# Appendix A. Kernel conditions in Cohen's class and Wigner's no-go theorem

## A.1 Premises and conventions

Consider one degree of freedom with $[\hat q,\hat p]=i\hbar$ and $\hat p=-i\hbar\,\partial_x$ in the position representation. Wave functions $\psi(x)$ belong to the Schwartz space: they are smooth and decrease, with all their derivatives, faster than any power of $x$. They need not be normalized unless this is stated. Integrals without limits run over the whole real line, and the momentum wave function is

$$\tilde\psi(p)=\frac{1}{\sqrt{2\pi\hbar}}\int e^{-ipx/\hbar}\,\psi(x)\,dx .$$

A *distribution* is a rule that assigns to each $\psi$ a continuous, possibly complex function $F_\psi(q,p)$. We examine five properties, each required for all wave functions.

**(B) Bilinearity.** $F_\psi=B(\psi,\psi)$, where $B(\psi_1,\psi_2)$ is a function of $(q,p)$ that is antilinear in $\psi_1$ and linear in $\psi_2$.

**(T) Translation covariance.** The state $\psi^{ab}(x)=e^{ibx/\hbar}\psi(x-a)$, shifted by $a$ in position and by $b$ in momentum, has the distribution $F_\psi(q-a,p-b)$.

**(M) Correct marginals.**

$$\int F_\psi\,dp=|\psi(q)|^2,\qquad \int F_\psi\,dq=|\tilde\psi(p)|^2 .$$

**(O) Overlap formula.**

$$2\pi\hbar\iint F_{\psi_1}^*F_{\psi_2}\,dq\,dp=|\langle\psi_1|\psi_2\rangle|^2 .$$

**(N) Nonnegativity.** $F_\psi(q,p)$ is real and $F_\psi(q,p)\ge0$ at every point.

Sections A.3 to A.5 use (B), (T) and a regularity premise (R), stated in Section A.3, to express (M) and (O) as conditions on one kernel function. Section A.6 shows that (B), (M) and (N) are incompatible, and it uses neither (T) nor (R).

## A.2 The Wigner characteristic function

For real $\theta$ and $\tau$ define

$$\chi_\psi(\theta,\tau)=\langle\psi|\,e^{i(\theta\hat q+\tau\hat p)}\,|\psi\rangle .$$

The function $\psi_t=e^{it(\theta\hat q+\tau\hat p)}\psi$ obeys $\partial_t\psi_t=i\theta x\,\psi_t+\hbar\tau\,\partial_x\psi_t$ and equals $\psi$ at $t=0$. Substitution confirms the solution

$$\psi_t(x)=e^{it\theta(x+t\hbar\tau/2)}\,\psi(x+t\hbar\tau).$$

Setting $t=1$, taking the inner product with $\psi$ and changing the variable to $u=x+\hbar\tau/2$ gives

$$\chi_\psi(\theta,\tau)=\int e^{i\theta u}\,\psi^*\!\left(u-\tfrac{\hbar\tau}{2}\right)\psi\!\left(u+\tfrac{\hbar\tau}{2}\right)du . \tag{A1}$$

This is a partial Fourier transform of a Schwartz function of $(u,\tau)$, so $\chi_\psi$ is a Schwartz function of $(\theta,\tau)$. The Wigner function is its inverse Fourier transform,

$$W_\psi(q,p)=\frac{1}{4\pi^2}\iint\chi_\psi\,e^{-i\theta q-i\tau p}\,d\theta\,d\tau=\frac{1}{2\pi\hbar}\int e^{-ipy/\hbar}\,\psi^*\!\left(q-\tfrac y2\right)\psi\!\left(q+\tfrac y2\right)dy ,$$

where the $\theta$ integral has set $u=q$, and $y=\hbar\tau$. Four properties of $\chi_\psi$ are needed.

**Values on the axes.** At $\tau=0$ the operator in the definition is a function of $\hat q$, and at $\theta=0$ it is a function of $\hat p$. Evaluating each in its own representation gives

$$\chi_\psi(\theta,0)=\int e^{i\theta q}|\psi(q)|^2dq,\qquad \chi_\psi(0,\tau)=\int e^{i\tau p}|\tilde\psi(p)|^2dp . \tag{A2}$$

**Translations.** Insert $\psi^{ab}$ in (A1). The two plane-wave factors combine to $e^{i\tau b}$, and the shift $u\to u+a$ produces $e^{i\theta a}$:

$$\chi_{\psi^{ab}}(\theta,\tau)=e^{i(\theta a+\tau b)}\,\chi_\psi(\theta,\tau). \tag{A3}$$

**Inner products.** Apply Parseval's theorem to the $\theta$ integral at fixed $\tau$. Then change to $x=u+\hbar\tau/2$ and $x'=u-\hbar\tau/2$, for which $du\,d\tau=dx\,dx'/\hbar$:

$$\iint\chi_{\psi_1}^*\chi_{\psi_2}\,d\theta\,d\tau=\frac{2\pi}{\hbar}\iint\psi_1^*(x)\psi_2(x)\,\psi_1(x')\psi_2^*(x')\,dx\,dx'=\frac{2\pi}{\hbar}\,|\langle\psi_1|\psi_2\rangle|^2 . \tag{A4}$$

**A state for which $\chi$ has no zeros.** Choose a length $\sigma_q>0$, put $\sigma_p=\hbar/2\sigma_q$, and define the normalized Gaussian

$$g_0(x)=(2\pi\sigma_q^2)^{-1/4}\,e^{-x^2/4\sigma_q^2}.$$

The product of wave functions in (A1) is then $|g_0(u)|^2e^{-\sigma_p^2\tau^2/2}$, and $|g_0|^2$ is a normal density of variance $\sigma_q^2$. Hence

$$\chi_{g_0}=e^{-s/2},\qquad s\equiv\sigma_q^2\theta^2+\sigma_p^2\tau^2 . \tag{A5}$$

**Lemma.** Let $f(\theta,\tau)$ be continuous and grow at most polynomially. If $\iint f\chi_\psi\,d\theta\,d\tau=0$ for all $\psi$, then $f=0$.

*Proof.* Take $\psi=g_0^{ab}$. By (A3) and (A5), $\iint f\,e^{-s/2}e^{i(\theta a+\tau b)}d\theta\,d\tau=0$ for all $a$ and $b$. The continuous, integrable function $fe^{-s/2}$ thus has a vanishing Fourier transform and is itself zero. Since $e^{-s/2}$ has no zeros, $f=0$. ∎

## A.3 Covariance reduces the distribution to one kernel

Fourier inversion of (A1) gives

$$\psi(x)\psi^*(x')=\frac{1}{2\pi}\int e^{-i\theta(x+x')/2}\,\chi_\psi\!\left(\theta,\frac{x-x'}{\hbar}\right)d\theta .$$

The product $\psi(x)\psi^*(x')$ and the function $\chi_\psi$ therefore determine each other linearly. A bilinear expression, written as a linear functional of that product, is equally a linear functional of $\chi_\psi$. The regularity premise specifies which functionals are admitted.

**(R) Regularity.** At each point $(q,p)$,

$$F_\psi(q,p)=\frac{1}{4\pi^2}\iint\Phi(\theta,\tau;q,p)\,\chi_\psi(\theta,\tau)\,e^{-i\theta q-i\tau p}\,d\theta\,d\tau , \tag{A6}$$

where $\Phi$ is independent of $\psi$ and smooth in $(\theta,\tau)$, and where $\Phi$ and each of its derivatives in these variables grow at most polynomially.

Writing the exponential separately in (A6) is no restriction, because $\Phi$ may still depend on $q$ and $p$. Now impose (T). By (A3), the difference between $F_{\psi^{ab}}(q,p)$ and $F_\psi(q-a,p-b)$ is

$$\frac{1}{4\pi^2}\iint\big[\Phi(\theta,\tau;q,p)-\Phi(\theta,\tau;q-a,p-b)\big]\,e^{-i\theta(q-a)-i\tau(p-b)}\,\chi_\psi\,d\theta\,d\tau .$$

Property (T) requires this to vanish for all $\psi$. By the lemma the bracket is zero. The choice $a=q$, $b=p$ then shows that

$$\Phi(\theta,\tau;q,p)=\Phi(\theta,\tau;0,0)\equiv\phi(\theta,\tau).$$

Conversely, a $\Phi$ that is independent of $(q,p)$ makes the bracket vanish, so (T) holds.

**Theorem 1.** Under (R), a bilinear distribution is translation covariant if and only if

$$F_\psi(q,p)=\frac{1}{4\pi^2}\iint\phi(\theta,\tau)\,\chi_\psi(\theta,\tau)\,e^{-i\theta q-i\tau p}\,d\theta\,d\tau \tag{A7}$$

with a kernel $\phi$ that depends neither on the state nor on $(q,p)$.

These distributions form Cohen's class, and $\phi=1$ gives the Wigner function. By (R), $\phi\chi_\psi$ is a Schwartz function. So is $F_\psi$, which justifies the Fourier inversions and the exchanges of integrals below. Inverting (A7) gives the characteristic function of $F_\psi$:

$$C_\psi(\theta,\tau)\equiv\iint F_\psi\,e^{i\theta q+i\tau p}\,dq\,dp=\phi(\theta,\tau)\,\chi_\psi(\theta,\tau). \tag{A8}$$

The kernel is unique, since (A5) gives $\phi=e^{s/2}C_{g_0}$.

Two conditions follow at once. Because $\chi_\psi(0,0)=\langle\psi|\psi\rangle$, the distribution integrates to the squared norm if and only if $\phi(0,0)=1$. Next, $F_\psi$ is real if and only if $C_\psi(-\theta,-\tau)=C_\psi^*(\theta,\tau)$. The function $\chi_\psi$ has this symmetry by (A1), and $\chi_{g_0}$ has no zeros. Hence $F_\psi$ is real for all states if and only if

$$\phi(-\theta,-\tau)=\phi^*(\theta,\tau). \tag{A9}$$

## A.4 The marginal conditions

Setting $\tau=0$ in (A8) gives the Fourier transform of the position marginal:

$$\int e^{i\theta q}\left[\int F_\psi\,dp\right]dq=\phi(\theta,0)\,\chi_\psi(\theta,0).$$

By (A2), the Fourier transform of $|\psi(q)|^2$ is $\chi_\psi(\theta,0)$. Two Schwartz functions agree if and only if their transforms agree. The position marginal is therefore correct if and only if

$$[\phi(\theta,0)-1]\,\chi_\psi(\theta,0)=0\quad\text{for all }\theta .$$

The condition $\phi(\theta,0)=1$ is sufficient for every state. It is also necessary, because the equation must hold for $g_0$, whose characteristic function has no zeros. Setting $\theta=0$ in (A8) and using the second relation in (A2) gives, in the same way, $[\phi(0,\tau)-1]\,\chi_\psi(0,\tau)=0$ for the momentum marginal.

**Theorem 2.** A distribution (A7) has property (M) if and only if

$$\phi(\theta,0)=\phi(0,\tau)=1\quad\text{for all }\theta,\tau . \tag{A10}$$

## A.5 The overlap condition

Parseval's theorem in two variables, applied to (A8), gives

$$2\pi\hbar\iint F_{\psi_1}^*F_{\psi_2}\,dq\,dp=\frac{\hbar}{2\pi}\iint|\phi|^2\,\chi_{\psi_1}^*\chi_{\psi_2}\,d\theta\,d\tau . \tag{A11}$$

By (A4), the right side with $|\phi|^2$ replaced by 1 equals $|\langle\psi_1|\psi_2\rangle|^2$. Property (O) is thus equivalent to

$$\iint\big(|\phi|^2-1\big)\,\chi_{\psi_1}^*\chi_{\psi_2}\,d\theta\,d\tau=0\quad\text{for all }\psi_1,\psi_2 .$$

This holds if $|\phi|=1$. For the converse, fix $\psi_1=g_0$ and let $\psi_2$ vary. The lemma, applied to $f=(|\phi|^2-1)e^{-s/2}$, gives $f=0$ and hence $|\phi|=1$.

**Theorem 3.** A distribution (A7) has property (O) if and only if

$$|\phi(\theta,\tau)|=1\quad\text{for all }\theta,\tau . \tag{A12}$$

Conditions (A10) and (A12) are independent. The kernel $\cos(\hbar\theta\tau/2)$ satisfies the first and violates the second, while $e^{i\theta a}$ with $a\ne0$ satisfies the second and violates the first. The Wigner kernel $\phi=1$ satisfies both, together with the reality condition (A9). The kernel $e^{i\hbar\theta\tau/2}$ also satisfies both, so (M) and (O) do not single out the Wigner function.

## A.6 Wigner's no-go theorem

**Theorem 4.** No distribution has all three properties (B), (M) and (N).

*Proof.* Suppose that one does. Choose a smooth, real function $\psi_1\ge0$ that is not identically zero and vanishes outside a closed interval $J_1$ of length $\ell$. Put $\psi_2(x)=\psi_1(x-d)$ with $d>\ell$. Then $\psi_2$ vanishes outside an interval $J_2$ disjoint from $J_1$. Write $F_1$ and $F_2$ for the distributions of these two states.

*Step 1: the two distributions do not overlap.* For $q$ outside $J_1$, property (M) gives $\int F_1\,dp=0$. The integrand is continuous and, by (N), nonnegative, so $F_1(q,p)=0$ for every $p$. Likewise $F_2(q,p)=0$ for $q$ outside $J_2$. No $q$ lies in both intervals. At each point of phase space, therefore, at least one of $F_1$ and $F_2$ is zero.

*Step 2: the interference term vanishes.* For real $\lambda$, properties (B) and (N) give

$$F_{\psi_1+\lambda\psi_2}=F_1+\lambda X+\lambda^2F_2\ge0,\qquad X=B(\psi_1,\psi_2)+B(\psi_2,\psi_1).$$

The function $X$ is real, because it equals $F_{\psi_1+\psi_2}-F_1-F_2$. At a point where $F_1=0$, divide the inequality by $|\lambda|$ and let $\lambda\to0$ from either side. This gives $X\ge0$ and $-X\ge0$. At a point where $F_2=0$, divide by $|\lambda|$ and let $\lambda\to\pm\infty$, with the same result. By Step 1 these two cases cover phase space, so $X=0$ everywhere and

$$F_{\psi_1+\psi_2}=F_1+F_2 . \tag{A13}$$

*Step 3: the momentum marginal requires interference.* The shift gives $\tilde\psi_2(p)=e^{-ipd/\hbar}\tilde\psi_1(p)$. Integrate (A13) over $q$ and apply (M) to each of the three states:

$$2\,|\tilde\psi_1(p)|^2\left[1+\cos\frac{pd}{\hbar}\right]=2\,|\tilde\psi_1(p)|^2 .$$

At $p=0$ this requires $\tilde\psi_1(0)=0$. But $\tilde\psi_1(0)=(2\pi\hbar)^{-1/2}\int\psi_1\,dx$ is positive by the choice of $\psi_1$. This is a contradiction. ∎

It follows that every real distribution of Cohen's class that satisfies (A10), the Wigner function included, is negative somewhere for some state.

None of the three premises can be dropped. The Wigner function has (B) and (M). The product $|\psi(q)|^2|\tilde\psi(p)|^2/\langle\psi|\psi\rangle$, defined for $\psi\neq0$, has (M) and (N), and by the theorem it is not bilinear. The next section constructs a distribution with (B) and (N).

## A.7 Gaussian kernels and the Husimi function

With $s$ as in (A5), consider the kernels

$$\phi_\kappa=e^{-\kappa s/2},\qquad\kappa\ge0 ,$$

and write $F^{(\kappa)}_\psi$ for their distributions. They satisfy (R), (A9) and $\phi_\kappa(0,0)=1$, so the distributions are real and normalized. For $\kappa>0$ they violate both (A10) and (A12).

By the convolution theorem, $F^{(\kappa)}_\psi$ for $\kappa>0$ is $W_\psi$ convolved with a normalized Gaussian of variances $\kappa\sigma_q^2$ in position and $\kappa\sigma_p^2$ in momentum. The second moments are minus the second derivatives of (A8) at the origin, where the first derivatives of $\phi_\kappa$ vanish. For a normalized state,

$$\langle q^2\rangle_\kappa=\langle\hat q^2\rangle+\kappa\sigma_q^2,\qquad\langle p^2\rangle_\kappa=\langle\hat p^2\rangle+\kappa\sigma_p^2 . \tag{A14}$$

The value $\kappa=1$ gives the Husimi kernel. By (A3) and (A5), $\phi_1e^{-i\theta q-i\tau p}$ is the complex conjugate of the characteristic function of the shifted Gaussian $g_0^{qp}$. The integral (A7) then has the form (A4), and

$$Q_\psi(q,p)\equiv F_\psi^{(1)}(q,p)=\frac{|\langle g_0^{qp}|\psi\rangle|^2}{2\pi\hbar}\ge0 . \tag{A15}$$

The Husimi function $Q_\psi$ thus has (B), (T) and (N). For $\kappa>1$ the factorization $\phi_\kappa=\phi_{\kappa-1}\phi_1$ shows that $F^{(\kappa)}_\psi$ is $Q_\psi$ convolved with a Gaussian, so it is nonnegative too.

To decide the case $\kappa<1$, take the normalized state $g_1(x)=(x/\sigma_q)\,g_0(x)$, which is orthogonal to $g_0$. The integrand of (A1) acquires the factor $u^2/\sigma_q^2-\sigma_p^2\tau^2$. Under the integral $u^2$ acts as $-\partial_\theta^2$, which turns $u^2/\sigma_q^2$ into $1-\sigma_q^2\theta^2$. Hence

$$\chi_{g_1}=(1-s)\,e^{-s/2},\qquad C_{g_1}=(1-s)\,e^{-\beta s/2},\qquad\beta\equiv1+\kappa . \tag{A16}$$

Introduce the dimensionless variable

$$r=\frac14\left(\frac{q^2}{\sigma_q^2}+\frac{p^2}{\sigma_p^2}\right).$$

Since $\sigma_q\sigma_p=\hbar/2$, the inverse Fourier transform of $e^{-\beta s/2}$ is $e^{-2r/\beta}/\pi\hbar\beta$. Multiplication by $1-s$ is the same as applying $1+2\,\partial_\beta$, so

$$F^{(\kappa)}_{g_1}=\frac{e^{-2r/\beta}}{\pi\hbar\beta}\left(1-\frac2\beta+\frac{4r}{\beta^2}\right). \tag{A17}$$

At the origin this equals $(\kappa-1)/[\pi\hbar(1+\kappa)^2]$, which is negative for $\kappa<1$. A kernel of this family therefore gives (N) if and only if $\kappa\ge1$. The Husimi kernel is the member with the least broadening that does so.

The position marginal is the inverse transform of $C_{g_1}(\theta,0)$. It is obtained by applying $1+\sigma_q^2\partial_q^2$ to a normal density of variance $\beta\sigma_q^2$:

$$P_\kappa(q)=\frac{e^{-q^2/2\beta\sigma_q^2}}{\sqrt{2\pi\beta}\,\sigma_q}\left(1-\frac1\beta+\frac{q^2}{\beta^2\sigma_q^2}\right). \tag{A18}$$

For $\kappa=0$ this is $|g_1(q)|^2$, as Theorem 2 requires.

Finally, let $S_{jk}$ be the left side of (A11) for the states $g_j$ and $g_k$. For an integrand that depends on $s$ alone, the area element is $d\theta\,d\tau=(2\pi/\hbar)\,ds$. Therefore

$$S_{11}=\int_0^\infty(1-s)^2e^{-\beta s}ds=\frac1\beta-\frac{2}{\beta^2}+\frac{2}{\beta^3},\qquad S_{01}=\int_0^\infty(1-s)\,e^{-\beta s}ds=\frac1\beta-\frac1{\beta^2} . \tag{A19}$$

For $\kappa=0$ these are 1 and 0, as Theorem 3 requires.

## A.8 Numerical illustration: a Fock state of a trapped calcium ion

Model the motion of a $\mathrm{Ca}^+$ ion along one trap axis by

$$\hat H=\frac{\hat p^2}{2m}+\frac12m\omega^2\hat q^2 .$$

The mass is $m$ = 40 amu, and the trap frequency is an assumed parameter, $\omega/2\pi$ = 1 MHz. The numbers below are those of this model. Match the kernel to the trap by choosing

$$\sigma_q=\sqrt{\frac{\hbar}{2m\omega}},\qquad\sigma_p=\sqrt{\frac{\hbar m\omega}{2}} .$$

This gives $\sigma_q$ = 11.2 nm and $\sigma_p$ = 4.69 × 10⁻²⁷ kg m/s. With this choice $g_0$ and $g_1$ are the Fock states $n=0$ and $n=1$, and the classical energy $p^2/2m+m\omega^2q^2/2$ equals $\hbar\omega r$.

Let the ion be in the state $n=1$. Setting $\beta=1$ and $\beta=2$ in (A17) gives

$$W_{g_1}=\frac{(4r-1)\,e^{-2r}}{\pi\hbar},\qquad Q_{g_1}=\frac{r\,e^{-r}}{2\pi\hbar}.$$

The Wigner function is negative for $r<1/4$, inside the ellipse with semi-axes $\sigma_q$ and $\sigma_p$. With the area element $dq\,dp=2\pi\hbar\,dr$, its integral over that region is

$$\int_0^{1/4}2\,(4r-1)\,e^{-2r}\,dr=1-2e^{-1/2}.$$

The Husimi function vanishes at the origin and is positive elsewhere. Its maximum lies on the ellipse $r=1$, which crosses the position axis at $|q|=2\sigma_q$ = 22.5 nm.

The scaled distribution $\pi\hbar F^{(\kappa)}_{g_1}$ of (A17) is plotted along the line $p=0$ for $\kappa=0$, $1/2$, 1 and 2, with $\sigma_q$ = 11.2 nm held fixed. As $\kappa$ grows, the value at the origin rises from $-1$ for the Wigner function, reaches zero for the Husimi function and is positive for $\kappa=2$. The price of removing the negative region is a broader distribution, whose maxima are lower and whose tails reach farther out.

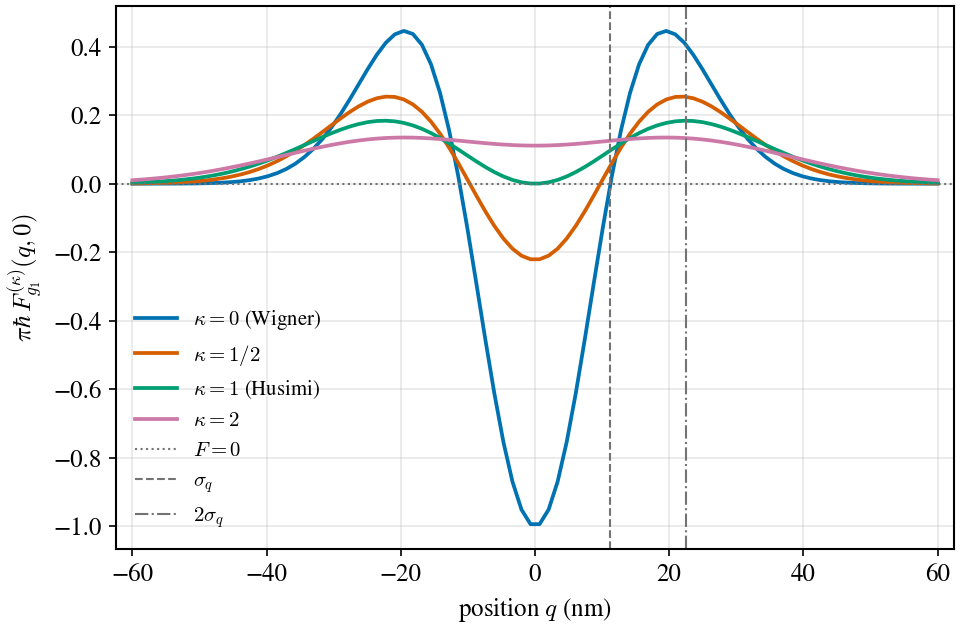

Expanding (A16) to first order in $s$ gives $\langle q^2\rangle_\kappa=(3+\kappa)\sigma_q^2$ and $\langle p^2\rangle_\kappa=(3+\kappa)\sigma_p^2$, in agreement with (A14). The average of the classical energy over the distribution is then $(3+\kappa)\hbar\omega/2$. These results and (A18) and (A19) give the following values.

| Quantity for $n=1$ | Wigner, $\kappa=0$ | Husimi, $\kappa=1$ |
|---|---|---|
| $\pi\hbar F$ at the origin | $-1$ | 0 |
| Integral of $F$ over the region where $F<0$ | −0.213 | 0 |
| Position marginal at $q=0$ (nm$^{-1}$) | 0 | 0.0125 |
| Root-mean-square position (nm) | 19.5 | 22.5 |
| Root-mean-square momentum (kg m/s) | 8.13 × 10⁻²⁷ | 9.38 × 10⁻²⁷ |
| Average of the classical energy (eV) | 6.20 × 10⁻⁹ | 8.27 × 10⁻⁹ |
| Self-overlap $S_{11}$ | 1 | 0.250 |
| Overlap $S_{01}$ with the ground state | 0 | 0.250 |

The Wigner kernel satisfies (A10) and (A12), so the last six entries of its column equal the quantum-mechanical values, while the distribution has a negative region. The Husimi function is nonnegative, and by Theorem 4 it cannot have property (M). For this ion its position marginal fills the node of the wave function, its root-mean-square widths are too large by the factor $2/\sqrt3$ = 1.15, and its average energy exceeds the eigenvalue by $\hbar\omega/2$ = 2.07 × 10⁻⁹ eV. Its kernel also violates (A12), and the overlap integral takes the same value $1/4$ for the state with itself as for the state with the orthogonal ground state.